\section*{Oxygen chemical potential of a metallic perovskite: the rigid-band model}

When an oxygen atom leaves the crystal La$_{1-x}$Sr$_x$CoO$_{3-\delta}$, it leaves behind a vacancy and two electrons. If the electrons enter a metallic band, they raise the Fermi level, and the next atom is harder to remove. The six problems below turn this into a formula for the oxygen chemical potential $\mu_{\mathrm{O_2}}(\delta,x,T)$ and apply it to an electrode of an oxide memory stack.

\subsection*{Conventions and premises}

Crystal quantities are counted per formula unit, and $\mu_{\mathrm{O_2}}$ is counted per molecule. The number of oxygen vacancies is $\delta$, with $0<\delta<3$. The density of states $g=g(E_F)$ is the number of states per energy and formula unit, both spins included. Crystal and gas energies share one zero, $k$ is the Boltzmann constant, and $\ln$ is the natural logarithm.

\begin{enumerate}
\item The band is rigid: $g$ is the same constant for all $x$, $\delta$ and energies that matter. The band edges are so far from the Fermi level that energy integrals may run to infinity.
\item Vacancies are doubly ionised and distributed at random over equivalent oxygen sites.
\item Apart from band filling and random placement, each vacancy adds a fixed energy $\varepsilon_v$ and a fixed entropy $s_v$. The effect of pressure on the crystal's free energy is left out.
\item The gas is ideal.
\end{enumerate}

\subsection*{Problem 1: counting the electrons}

Take the crystal with $x=0$ and $\delta=0$ as reference. How many extra electrons $n$ does the band hold at given $x$ and $\delta$?

\textbf{Solution.} Assign the formal charges $+3$ to La, $+2$ to Sr and $-2$ to O, and let $z$ be the mean formal charge of Co. Neutrality requires
\begin{equation}
3(1-x)+2x+z-2(3-\delta)=0 ,
\end{equation}
so $z=3+x-2\delta$. In the reference crystal $z=3$. Each extra band electron lowers $z$ by one, hence
\begin{equation}
n=3-z=2\delta-x .
\label{eq:n}
\end{equation}
A Sr atom removes one electron from the band, and a vacancy supplies two.

\subsection*{Problem 2: free energy of the band electrons}

Let $\varepsilon_0$ be the Fermi level of the reference crystal. Find the electron chemical potential $\mu_e$, the energy $U$, the entropy $S_e$ and the free energy $F_e$ for $n$ extra electrons at temperature $T$. Count $U$ from the reference crystal at zero temperature.

\textbf{Solution.} The Fermi function $f(\varepsilon)=1/[e^{(\varepsilon-\mu_e)/kT}+1]$ obeys $f(\mu_e+s)=1-f(\mu_e-s)$. Compared with a sharp step at $\mu_e$, it therefore moves as many electrons above $\mu_e$ as it takes from below. With constant $g$ the electron number is that of the sharp step:
\begin{equation}
n=g(\mu_e-\varepsilon_0),\qquad \mu_e=\varepsilon_0+\frac{n}{g}.
\label{eq:mue}
\end{equation}

The energy has two parts. Moving the sharp step from $\varepsilon_0$ to $\mu_e$ costs
\begin{equation}
g\int_{\varepsilon_0}^{\mu_e}\varepsilon\,d\varepsilon=\varepsilon_0 n+\frac{n^2}{2g}.
\end{equation}
Thermal smearing adds equal amounts from electrons above and holes below $\mu_e$:
\begin{equation}
2g\int_0^\infty\frac{s\,ds}{e^{s/kT}+1}=\frac{\pi^2}{6}\,g(kT)^2 .
\end{equation}
Their sum is $U$. At fixed $n$ the heat capacity is $\partial U/\partial T=\pi^2gk^2T/3$. Dividing it by $T$ and integrating from zero temperature, where the entropy vanishes, gives
\begin{equation}
S_e=\frac{\pi^2}{3}\,g k^2T .
\label{eq:Se}
\end{equation}
The free energy $F_e=U-TS_e$ is then
\begin{equation}
F_e=\varepsilon_0 n+\frac{n^2}{2g}-\frac{\pi^2}{6}\,g(kT)^2 .
\label{eq:Fe}
\end{equation}
Its derivative with respect to $n$ reproduces $\mu_e$ in \eqref{eq:mue}. The entropy \eqref{eq:Se} is not zero, but it does not depend on $n$. An added electron thus changes the energy of the band and leaves its entropy unchanged.

\subsection*{Problem 3: entropy of vacancy placement}

A crystal of $N$ formula units has $3N$ oxygen sites, of which $N\delta$ are vacant. Find the placement entropy $S_c$ per formula unit for large $N$, and its derivative with respect to $\delta$.

\textbf{Solution.} The number of arrangements is
\begin{equation}
W=\frac{(3N)!}{(N\delta)!\,(3N-N\delta)!}.
\end{equation}
Stirling's formula $\ln M!\simeq M\ln M-M$ turns $S_c=(k/N)\ln W$ into
\begin{equation}
S_c=k\left[3\ln 3-\delta\ln\delta-(3-\delta)\ln(3-\delta)\right].
\end{equation}
Differentiation gives
\begin{equation}
\frac{\partial S_c}{\partial\delta}=-k\ln\frac{\delta}{3-\delta}.
\label{eq:dSc}
\end{equation}

\subsection*{Problem 4: the oxygen chemical potential}

Combine the pieces into $\mu_{\mathrm{O_2}}$ of the crystal, and split the result into a partial energy and a partial entropy.

\textbf{Solution.} At fixed $x$ the free energy per formula unit is, up to a term independent of $\delta$,
\begin{equation}
G=\delta(\varepsilon_v-Ts_v)+F_e(n)-TS_c(\delta),\qquad n=2\delta-x .
\end{equation}
One O$_2$ molecule entering the crystal fills two vacancies, so $\mu_{\mathrm{O_2}}=-2\,\partial G/\partial\delta$. Since $dn/d\delta=2$, the electrons contribute $-4\mu_e$. With \eqref{eq:mue} and \eqref{eq:dSc},
\begin{equation}
\mu_{\mathrm{O_2}}=-2(\varepsilon_v-Ts_v)-4\left[\varepsilon_0+\frac{2\delta-x}{g}\right]-2kT\ln\frac{\delta}{3-\delta}.
\end{equation}
Define $E_{ox}=-2\varepsilon_v-4\varepsilon_0$ and $S_{ox}=-2s_v$. Then
\begin{equation}
\boxed{\;\mu_{\mathrm{O_2}}=E_{ox}-\frac{4(2\delta-x)}{g(E_F)}-TS_{ox}-2kT\ln\frac{\delta}{3-\delta}\;}
\label{eq:main}
\end{equation}

The partial entropy is $-\partial\mu_{\mathrm{O_2}}/\partial T$ at fixed $\delta$, and the partial energy is what remains after $-T$ times this entropy is taken out:
\begin{equation}
e_{\mathrm{O_2}}=E_{ox}-\frac{4(2\delta-x)}{g},\qquad
s_{\mathrm{O_2}}=S_{ox}+2k\ln\frac{\delta}{3-\delta}.
\label{eq:partial}
\end{equation}
The partial energy is linear in $\delta$ with slope $-8/g$. The band does not appear in the partial entropy, in line with Problem 2.

\subsection*{Problem 5: vacancies against oxygen pressure}

The crystal is in equilibrium with oxygen at partial pressure $p$. Find the slope of $\delta$ against $\ln p$ at fixed $T$ and $x$. Under what condition is $\delta$ nearly linear in $\ln p$?

\textbf{Solution.} For the ideal gas $\mu_{\mathrm{O_2}}=\mu^\circ(T)+kT\ln(p/p^\circ)$, where $\mu^\circ$ is the value at the standard pressure $p^\circ$. Setting this equal to \eqref{eq:main} and differentiating gives
\begin{equation}
\frac{d\ln p}{d\delta}=-\frac{8}{gkT}-\frac{6}{\delta(3-\delta)} .
\label{eq:slope}
\end{equation}
The first term comes from band filling, the second from vacancy placement. Inverting,
\begin{equation}
-\frac{d\delta}{d\ln p}=\frac{gkT}{8}\,\phi,\qquad
\phi=\left[1+\frac{3gkT}{4\delta(3-\delta)}\right]^{-1}.
\label{eq:phi}
\end{equation}
The factor $\phi$ lies between 0 and 1, so the slope stays below $gkT/8$. Two regimes follow for $\delta\ll 3$:
\begin{itemize}
\item For $\delta\gg gkT/4$, $\phi$ is close to 1 and $\delta$ is nearly linear in $\ln p$.
\item For $\delta\ll gkT/4$, the slope tends to $\delta/2$, which means $\delta\propto p^{-1/2}$.
\end{itemize}
A metallic band alone therefore does not make $\delta$ linear in $\ln p$; the vacancy content must also be large enough. Solving \eqref{eq:phi} for the smaller $\delta$ at which a chosen $\phi$ is reached gives
\begin{equation}
\delta_\phi=\frac{1}{2}\left[3-\sqrt{9-3gkT\,\frac{\phi}{1-\phi}}\,\right],
\label{eq:dphi}
\end{equation}
provided the root is real.

If $\delta=\delta_r$ is known at one pressure $p_r$, integrating \eqref{eq:slope} removes $E_{ox}$, $S_{ox}$ and $\mu^\circ$:
\begin{equation}
\ln\frac{p}{p_r}=-\frac{8(\delta-\delta_r)}{gkT}-2\ln\frac{\delta(3-\delta_r)}{\delta_r(3-\delta)} .
\label{eq:iso}
\end{equation}
The right side falls steadily from $+\infty$ to $-\infty$ as $\delta$ runs from 0 to 3, so each pressure belongs to one value of $\delta$.

\subsection*{Problem 6: a La$_{0.8}$Sr$_{0.2}$CoO$_{3-\delta}$ electrode}

An electrode of this composition is annealed in oxygen at 1100 K. Treat it as a model metal with an assumed density of states $g=$ 1.5 eV$^{-1}$ per formula unit and an assumed vacancy content $\delta_r=$ 0.02 at $p_r=1$ bar. Find

(a) the scales that govern the curve $\delta(\ln p)$;

(b) $\delta$ and the rise of the Fermi level as the pressure is lowered;

(c) the change of $\mu_{\mathrm{O_2}}$ up to the point where the vacancies compensate the Sr acceptors;

(d) the vacancy content from which $\delta$ is nearly linear in $\ln p$.

\textbf{Solution.} (a) The thermal energy is $kT=$ 0.0948 eV, so $gkT=$ 0.142. By \eqref{eq:dphi} with $\phi=1/2$, band filling and vacancy placement contribute equally to \eqref{eq:slope} at $\delta=$ 0.0360. The reference content $\delta_r$ lies below this value, on the side where placement dominates. The limiting slope is $gkT\ln 10/8=$ 0.0409 vacancies per decade of pressure.

(b) Solving \eqref{eq:iso} for $\delta$ at each pressure gives the table. By \eqref{eq:n} and \eqref{eq:mue}, the Fermi level rises by $2(\delta-\delta_r)/g$ from its value at $p_r$.

\begin{center}
\begin{tabular}{cccc}
$p/p_r$ & $\delta$ & increase of $\delta$ over the row above & Fermi level rise (eV)\\
\hline
1 & 0.02 & -- & 0\\
0.1 & 0.0379 & 0.0179 & 0.0239\\
0.01 & 0.0615 & 0.0235 & 0.0553\\
0.001 & 0.0889 & 0.0275 & 0.0919\\
0.0001 & 0.119 & 0.0302 & 0.132\\
\end{tabular}
\end{center}

The increase per decade grows from row to row and remains below the limiting slope. Over these four decades the model curve is bent, because $\phi$ rises from 0.359 in the first row to 0.763 in the last.

(c) Vacancies compensate the acceptors when $n=0$, which by \eqref{eq:n} means $\delta=x/2=$ 0.100. The table shows that this point lies between its last two rows. On the way from $\delta_r$ to $x/2$, the partial energy in \eqref{eq:partial} falls by
\begin{equation}
\frac{8}{g}\left(\frac{x}{2}-\delta_r\right)=0.427\ \mathrm{eV},
\end{equation}
and vacancy placement lowers $\mu_{\mathrm{O_2}}$ by a further
\begin{equation}
2kT\ln\frac{(x/2)(3-\delta_r)}{\delta_r(3-x/2)}=0.310\ \mathrm{eV}.
\end{equation}
In total $\mu_{\mathrm{O_2}}$ falls by 0.737 eV. Division by $kT\ln 10$ shows that the oxygen pressure must be lowered by 3.38 decades. Band filling supplies the larger share of the fall, even though placement dominates the slope at the start.

(d) Call the curve nearly linear where its slope is at least $9/10$ of the limit. With $\phi=9/10$, \eqref{eq:dphi} gives $\delta=$ 0.364, which is beyond the last row of the table. There $n=$ 0.528, so the prediction requires the density of states to stay constant up to that filling. Where the slope is not yet constant, the band term can still be isolated: by \eqref{eq:main}, the quantity $\mu_{\mathrm{O_2}}+2kT\ln[\delta/(3-\delta)]$ at fixed $T$ and $x$ is a straight line in $\delta$, and its slope $-8/g$ yields the density of states.

The plot below shows $\delta$ from \eqref{eq:iso} against $p/p_r$ at 1100 K, with $g=$ 1.5 eV$^{-1}$ held constant and $\delta_r=$ 0.02, together with the straight line that band filling alone would give. The full curve starts with a smaller slope than the line and steepens as the pressure falls. It reaches the marked content $\delta=$ 0.364, above which the two are nearly parallel, only about 11 decades below $p_r$.

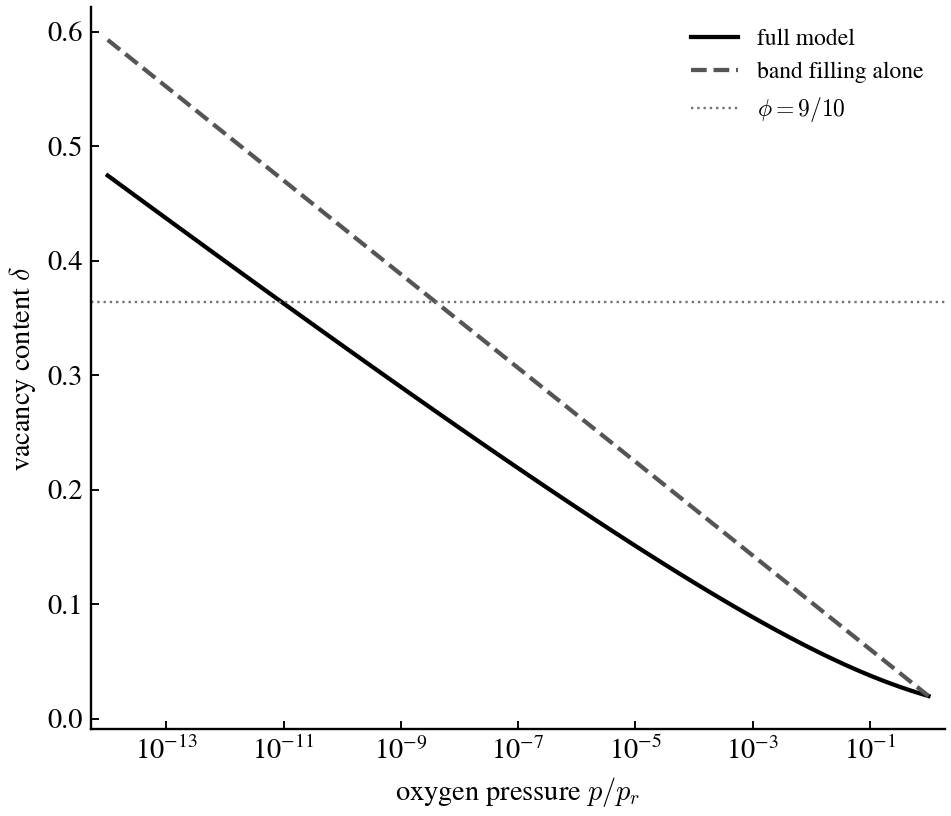

